# Can roof-collapse pressures give both the modulus and the strip width of a stamp?

A model stamp of hard PDMS carries three line gratings. All have flat strips of the same unknown width $2a$, separated by recesses of width $2w$ and depth $h$. Their periods $2b=2(a+w)$ differ. Each grating is pressed against a plate until the roof of its recesses touches it. The data below are made for this exercise and rounded.

| Grating $i$ | Period $2b_i$ (nm) | Collapse pressure $p_i$ (kPa) |
|---|---|---|
| 1 | 1000 | 640 |
| 2 | 1500 | 290 |
| 3 | 3000 | 93 |

Pressure means load divided by the whole grating area. Each pressure has an independent relative standard error $\sigma$ of 2%. An independent depth reading gives $h$ = 30 nm with standard error $\sigma_h$ = 1 nm, and the periods count as free of error.

Can I recover Young's modulus $E$ and the strip width, and how do the errors carry through?

## Answer

Yes. The ratio of two pressures fixes the strip width, either pressure then fixes the product of modulus and depth, and the depth reading separates out the modulus.

### Premises

Treat the stamp as a homogeneous, isotropic, linearly elastic half-space in plane strain, with $E'=E/(1-\nu^2)$ and an assumed Poisson ratio $\nu$ = 0.5. Take $h\ll a,w$, so that the boundary conditions are applied on a flat surface. The plate is rigid and flat, there is neither friction nor adhesion, and the recesses carry no load before they touch.

### The collapse pressure

Let $x$ run across the lines from the middle of a recess, let $y$ point into the elastomer, and put $z=x+iy$. For a mean pressure $p$, write the surface pressure as the real part, at $y=0$, of

$$Z(z)=p+\sum_{n\ge1}q_n e^{ik_nz},\qquad k_n=\frac{n\pi}{b},$$

with real $q_n$ by symmetry. By the standard half-space solution, a pressure $q_n\cos k_nx$ pushes the surface inward by $2q_n\cos(k_nx)/(E'k_n)$. The sag $v(x)$ toward the plate, measured from the strip faces, therefore has the slope

$$\frac{dv}{dx}=\frac{2}{E'}\operatorname{Im}Z.$$

We need $\operatorname{Re}Z=0$ on the unloaded roofs and $\operatorname{Im}Z=0$ on the flat strips. With $\kappa=\pi/(2b)$ and the principal root, the function

$$Z=p\left(1-\frac{\sin^2\kappa w}{\sin^2\kappa z}\right)^{-1/2}$$

has period $2b$, is analytic for $y>0$ and tends to $p$ at depth. On the strips it is real and positive, so they stay in contact. For $|x|<w$ it is imaginary, and

$$\frac{dv}{dx}=-\frac{2p}{E'}\frac{\sin\kappa x}{\sqrt{\sin^2\kappa w-\sin^2\kappa x}}.$$

Integrating with $v(\pm w)=0$ gives

$$v(x)=\frac{4pb}{\pi E'}\operatorname{arcosh}\frac{\cos\kappa x}{\cos\kappa w}.$$

The sag is largest at $x=0$. Setting $v(0)=h$ gives the collapse pressure

$$\boxed{p_c=\frac{\pi E'h}{4(a+w)\operatorname{arcosh}\sec\dfrac{\pi w}{2(a+w)}}}$$

### Inverting it

Put $\varphi_i=\pi a/(2b_i)$, so that $\sec\kappa w=1/\sin\varphi_i$. Then

$$p_i=\frac{\pi E'h}{4b_iL(\varphi_i)},\qquad L(\varphi)=\ln\cot\frac{\varphi}{2}.$$

Since $E'$ and $h$ enter as a product, collapse pressures cannot separate them. From $dL/d\varphi=-1/\sin\varphi$, the sensitivity to the strip width at fixed period is

$$s_i=\frac{\partial\ln p_i}{\partial\ln a}=\frac{\varphi_i}{L(\varphi_i)\sin\varphi_i}.$$

On $0<\varphi<\pi/2$ the factor $\varphi/\sin\varphi$ rises and $L$ falls, so $s_1>s_2>s_3$.

The product $E'h$ cancels from the ratio

$$\rho=\frac{p_1b_1}{p_3b_3}=\frac{L(\varphi_3)}{L(\varphi_1)},\qquad \frac{d\ln\rho}{d\ln a}=s_1-s_3\equiv\Delta>0.$$

As $a\to0$, both logarithms grow like $-\ln a$ and $\rho\to1$. As $a\to b_1$, $L(\varphi_1)\to0$ and $\rho$ diverges. Each $\rho>1$ therefore corresponds to one strip width.

Your data give $\rho$ = 2.294, whose numerical root is $\varphi_1$ = 0.782. Hence $2a$ = 498 nm and $E'=4b_1p_1L(\varphi_1)/(\pi h)$ = 12.0 MPa. The sensitivities are $s_1$ = 1.25, $s_2$ = 0.793 and $s_3$ = 0.498.

### How the errors carry through

Let $\varepsilon_i=\delta p_i/p_i$. To first order, at fixed $\nu$,

$$\varepsilon_i=\frac{\delta E}{E}+\frac{\delta h}{h}+s_i\frac{\delta a}{a}.$$

Solving the equations for gratings 1 and 3 gives

$$\frac{\delta a}{a}=\frac{\varepsilon_1-\varepsilon_3}{\Delta},\qquad \frac{\delta E}{E}=\frac{s_1\varepsilon_3-s_3\varepsilon_1}{\Delta}-\frac{\delta h}{h}.$$

A scale error common to both pressures, $\varepsilon_1=\varepsilon_3$, thus cancels from the width and gives the modulus the same relative error. The depth error does not affect the width. Independent errors add in quadrature:

$$\frac{\sigma_a}{a}=\frac{\sqrt2\,\sigma}{\Delta},\qquad \left(\frac{\sigma_E}{E}\right)^2=\frac{s_1^2+s_3^2}{\Delta^2}\,\sigma^2+\left(\frac{\sigma_h}{h}\right)^2.$$

Of the three possible pairs, the outer one has the largest difference of sensitivities and so gives the smallest width error, here 3.7%. The modulus receives 3.6% from the pressures and 3.3% from the depth, together 4.9%. The parameters of the model stamp are

**$2a$ = 498 ± 19 nm and $E$ = 9.0 ± 0.4 MPa.**

Both estimates contain the same two pressures, so their errors are correlated:

$$\left\langle\frac{\delta a}{a}\,\frac{\delta E}{E}\right\rangle=-\frac{s_1+s_3}{\Delta^2}\,\sigma^2.$$

The correlation coefficient is −0.67: an overestimate of the width tends to come with an underestimate of the modulus.

### A check with the unused grating

The inferred parameters predict 286 kPa for grating 2. The depth error drops out of this prediction, whose relative error is

$$\frac{(s_2-s_3)\,\varepsilon_1+(s_1-s_2)\,\varepsilon_3}{\Delta}.$$

Including the error of the reading itself, the logarithm of the ratio of reading to prediction has the standard error

$$\sigma\sqrt{1+\frac{(s_2-s_3)^2+(s_1-s_2)^2}{\Delta^2}},$$

which is 2.5%. The reading of 290 kPa gives a logarithmic residual of 1.4%, so grating 2 agrees with the inferred width and modulus within one standard error.

The curves of gratings 1 and 3 cross at $2a$ = 498 nm and $E$ = 9.0 MPa, and that of grating 2 passes just 1.4% above the crossing. Each curve shows the modulus $E=4(1-\nu^2)b_ip_iL(\varphi_i)/(\pi h)$ that reproduces one measured pressure at a trial strip width, with $h$ = 30 nm and $\nu$ = 0.5 held fixed. One grating alone allows any point on its curve; two fix both parameters because their logarithmic slopes $-s_i$ differ.

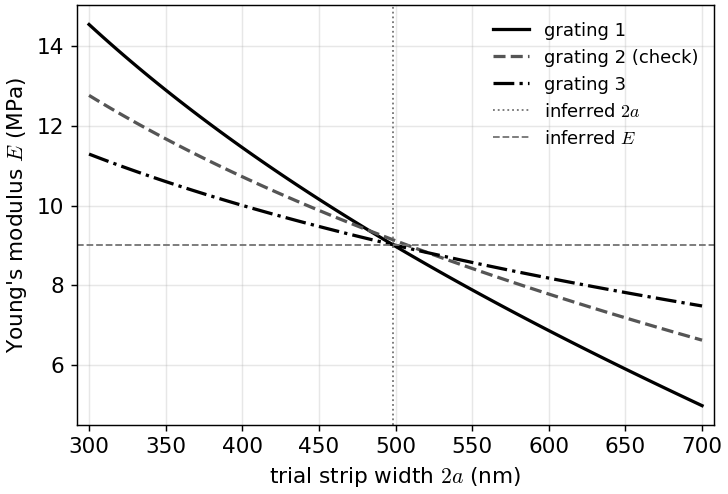

